## Two-photon loss and the inverse-square law of the hybrid laser linewidth

A hybrid laser stores a fraction $f$ of its mode energy in a bonded III–V gain layer and the rest in a silicon resonator. With $\omega$ the angular frequency of the mode and the mirror loss included in $Q_{\rm Si}$, its photon decay rate is

$$\gamma=\frac1{\tau_p}=\frac{\omega}{Q},\qquad \frac1Q=\frac{f}{Q_{\text{III–V}}}+\frac{1-f}{Q_{\rm Si}}. \tag{1}$$

At a current $I$ above the threshold $I_{\rm th}$, the Schawlow–Townes–Henry linewidth is

$$\Delta\nu_0=\frac{q\,n_{\rm sp}(1+\alpha_H^2)}{4\pi\eta_i\tau_p^2(I-I_{\rm th})}=\frac{n_{\rm sp}(1+\alpha_H^2)\gamma^2}{4\pi P},\qquad P=\frac{\eta_i(I-I_{\rm th})}{q}. \tag{2}$$

Here $q$ is the elementary charge, $\eta_i$ the injection efficiency, $n_{\rm sp}$ the inversion factor and $\alpha_H$ the linewidth enhancement factor. At fixed $I-I_{\rm th}$ the linewidth scales as $Q^{-2}$, and hence as $f^2$ while the first term of $1/Q$ dominates.

Equation (2) assumes that the loss rate per photon is independent of the number of stored photons. We drop this assumption by admitting two-photon absorption in the silicon.

### The model

A single mode has photon number $S\gg1$ and phase $\phi$. The gain layer holds $N$ carriers and provides a net gain rate $G(N)$ with $dG/dN>0$. It emits into the mode at the rate $n_{\rm sp}GS$ and absorbs from it at the rate $(n_{\rm sp}-1)GS$, so that $n_{\rm sp}\ge1$. We take $n_{\rm sp}$, $\alpha_H$ and $\eta_i$ as constants. Recombination outside the mode is held at its threshold rate $\eta_iI_{\rm th}/q$, which makes $P$ the net carrier supply. The refractive index of the silicon is taken to be independent of $S$, and carriers generated there are taken not to absorb.

Let $w$ be the energy density in the silicon and $v_gw$ the intensity, with $v_g$ the group velocity. Two-photon absorption with coefficient $\beta$ removes the power $\beta(v_gw)^2$ per unit volume. Since the silicon holds the energy $(1-f)\hbar\omega S$, integration over it gives a loss of $bS^2$ photons per unit time, where

$$b=\frac{\beta\hbar\omega v_g^2(1-f)^2}{V},\qquad V=\frac{\left(\int w\,d^3r\right)^2}{\int w^2\,d^3r}. \tag{3}$$

The Langevin equations are

$$\dot S=(G-\gamma-bS)S+F_S,\qquad \dot N=P-GS+F_N,\qquad \dot\phi=\tfrac12\alpha_H\,\delta G+F_\phi, \tag{4}$$

where $\delta$ marks a small deviation from the steady state. The forces are Gaussian and white, $\langle F_X(t)F_Y(t')\rangle=D_{XY}\,\delta(t-t')$, and $F_\phi$ is taken to be uncorrelated with the other two. If the phase variance grows as $Dt$ at long times, the field correlation decays as $e^{-D|t|/2}$. For a coherence time long compared with the relaxation times of $S$ and $N$, the line is then a Lorentzian of full width at half maximum $\Delta\nu=D/2\pi$.

The assumption under examination is $b=0$. It enters the derivation at three points.

### First point: the steady state

The stationary solution of (4) satisfies $G=\gamma+bS$ and $GS=P$. With $u=bS/\gamma$, the ratio of two-photon to linear loss, these conditions become

$$S=\frac{P}{\gamma(1+u)},\qquad u(1+u)=x,\qquad x\equiv\frac{bP}{\gamma^2}. \tag{5}$$

For $b=0$ the gain is $\gamma$ and the photon number is $P/\gamma$, and each supplies one factor of $\gamma$ to (2). Two-photon loss raises the gain and lowers the photon number, both by the factor $1+u$. From here on $S$ and $G$ denote these steady values.

### Second point: the noise strengths

A process that adds or removes $m$ photons at an event rate $r(S)\propto S^m$ contributes $m^2r$ to $D_{SS}$. In the master equation, the same process removes the coherence between the number states $S$ and $S+1$ at the rate $\tfrac12[r(S)+r(S+1)]$ and passes it to the shifted pair of states at the rate $\sqrt{r(S)r(S+1)}$. The sum of these coherences, $\langle e^{i\phi}\rangle$, therefore decays at the rate

$$\tfrac12\left[\sqrt{r(S+1)}-\sqrt{r(S)}\right]^2\simeq\frac{m^2r}{8S^2}\qquad(S\gg1).$$

This rate is half the contribution of the process to $D_{\phi\phi}$. Summing over processes gives $D_{\phi\phi}=D_{SS}/4S^2$.

Emission and absorption in the gain layer have the combined event rate $(2n_{\rm sp}-1)P$ and change $S$ and $N$ in opposite directions. Linear loss has the event rate $\gamma S$. Two-photon absorption has $m=2$ and the event rate $bS^2/2$. Using $\gamma S+bS^2=P$, we obtain

$$D_{SS}=2n_{\rm sp}P+bS^2,\qquad D_{SN}=-(2n_{\rm sp}-1)P,\qquad D_{NN}=(2n_{\rm sp}-1)P+D_p, \tag{6}$$

where $D_p$ is the noise strength of injection and of recombination outside the mode. The extra term $bS^2$ appears because photons lost in pairs produce twice the noise of the same number lost singly.

### Third point: the response of the gain

The linearised equations for $S$ and $N$ have a matrix with negative trace and positive determinant, so both deviations relax. On longer time scales their time derivatives can be set to zero:

$$0=S\,\delta G-bS\,\delta S+F_S,\qquad 0=-S\,\delta G-G\,\delta S+F_N.$$

Adding the two gives $\delta S=(F_S+F_N)/(G+bS)$, and so

$$S\,\delta G=-F_S+\theta\,(F_S+F_N),\qquad \theta=\frac{bS}{G+bS}=\frac{u}{1+2u}. \tag{7}$$

For $b=0$ the gain cancels the whole of $F_S$. For $b>0$ the fluctuating loss takes over part of this task, and carrier noise reaches the phase.

By (6), $D_{SS}+D_{SN}=P+bS^2$, and by (7), $\theta(P+bS^2)=bS^2$. The noise strength of $S\,\delta G$ is therefore

$$D_{SS}-2bS^2+\theta^2(P+bS^2+D_p).$$

Multiplying by $\alpha_H^2/4S^2$ and adding $D_{\phi\phi}$ gives $D$, and the linewidth follows:

$$\Delta\nu=\frac{2n_{\rm sp}(1+\alpha_H^2)P+(1-\alpha_H^2)\,bS^2+\alpha_H^2\theta^2(P+bS^2+D_p)}{8\pi S^2}. \tag{8}$$

Setting $b=0$ recovers (2).

### The first correction

For $x\ll1$, equation (5) gives $u=x+O(x^2)$, so that $P/S^2=\gamma^2/P+2b$ to first order. At fixed $D_p/P$ the term in $\theta^2$ is of relative order $x^2$. Hence $\Delta\nu=\Delta\nu_0+\Delta\nu_1$ to first order, with

$$\Delta\nu_1=\frac{b}{8\pi}\Big[4n_{\rm sp}(1+\alpha_H^2)+(1+\alpha_H^2)-2\alpha_H^2\Big]. \tag{9}$$

The three terms come, in order, from the steady state, the pair noise and the gain response. The correction contains neither $Q$ nor the current: it is an offset added to the inverse-square law. Its relative size is

$$\frac{\Delta\nu_1}{\Delta\nu_0}=Cx,\qquad C=2+\frac{1-\alpha_H^2}{2n_{\rm sp}(1+\alpha_H^2)},\qquad x=\left(\frac{Q}{Q_*}\right)^2,\qquad Q_*=\frac{\omega}{\sqrt{bP}}. \tag{10}$$

Since $n_{\rm sp}\ge1$, the coefficient obeys $3/2<C\le5/2$, and the correction broadens the line. The inverse-square law thus requires $Q\ll Q_*$, a condition that tightens as the current rises.

### Size for a bonded laser with a 150 nm spacer

Consider a model laser with the following assumed parameters.

- **Mode:** vacuum wavelength 1550 nm, group index $c/v_g$ = 3.5, and $V$ = 5 × 10⁻¹⁶ m³.
- **Overlap:** $f=f_0e^{-d/\ell}$ for an oxide spacer of thickness $d$, with $f_0$ = 0.2 and $\ell$ = 40 nm.
- **Losses:** $Q_{\text{III–V}}$ = 5000, $Q_{\rm Si}$ = 2 × 10⁶, and $\beta$ = 5 × 10⁻¹² m/W.
- **Gain layer:** $n_{\rm sp}$ = 2, $\alpha_H$ = 4, $\eta_i$ = 0.5, and $I_{\rm th}$ = 20 mA.

Injection and recombination are assumed to carry shot noise, so $D_p=\eta_i(I+I_{\rm th})/q$. The laser runs at $I-I_{\rm th}$ = 10 mA.

For $d$ = 150 nm the model has $f$ = 0.470 %, $Q$ = 6.95 × 10⁵ and $\tau_p$ = 0.572 ns. Equation (3) gives $b$ = 9.31 s⁻¹, so that $Q_*$ = 2.25 × 10⁶ and $x$ = 0.0951.

The uncorrected linewidth is 265 Hz. In (9), the steady state adds 50.4 Hz, the pair noise adds 6.3 Hz and the gain response subtracts 11.9 Hz. The net correction is 44.8 Hz, or 17 % of $\Delta\nu_0$. The first-order sum agrees with the unexpanded result (8) to better than one percent.

The table repeats the calculation for a thinner and a thicker spacer, with both currents and all other parameters held fixed.

| $d$ (nm) | $Q$ | $x$ | $\Delta\nu_0$ (Hz) | $\Delta\nu_1$ (Hz) | $\Delta\nu$ from (8) (Hz) |
|---|---|---|---|---|---|
| 100 | 2.65 × 10⁵ | 0.0135 | 1825 | 44 | 1869 |
| 150 | 6.95 × 10⁵ | 0.0951 | 265 | 45 | 310 |
| 200 | 1.30 × 10⁶ | 0.335 | 76 | 45 | 121 |

The offset depends on the spacer through the factor $(1-f)^2$ in $b$ and changes by 3.1 % across the table. Thickening the spacer from 150 nm to 200 nm narrows the line by a factor of 3.50 according to (2), which already includes the linear silicon and mirror losses. With two-photon absorption, the model's narrowing factor falls to 2.57.

The spacer thickness $d$ is varied continuously in the figure, which compares the full linewidth (8) with $\Delta\nu_0$ and $\Delta\nu_1$ at $I-I_{\rm th}$ = 10 mA, all other parameters being held fixed. For thin spacers the linewidth follows the inverse-square law, and it departs from that law as $\Delta\nu_0$ falls towards the nearly constant offset. For thick spacers $Q$ approaches $Q_{\rm Si}$ and $\Delta\nu_0$ levels off near 32 Hz, below the offset of 45 Hz, so that two-photon absorption more than doubles the linewidth.

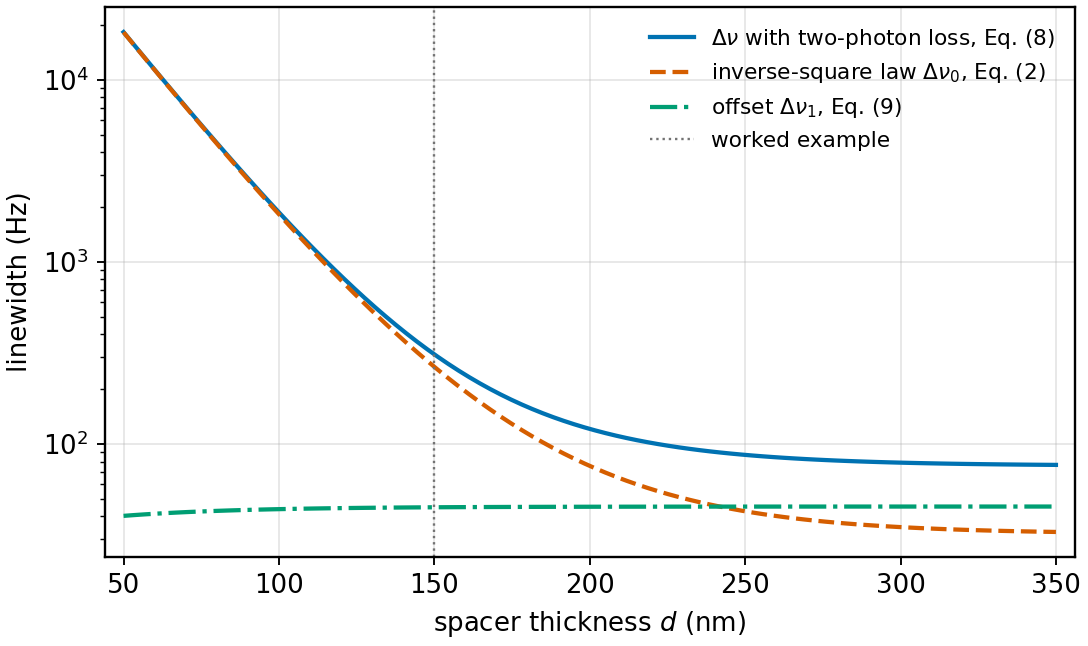

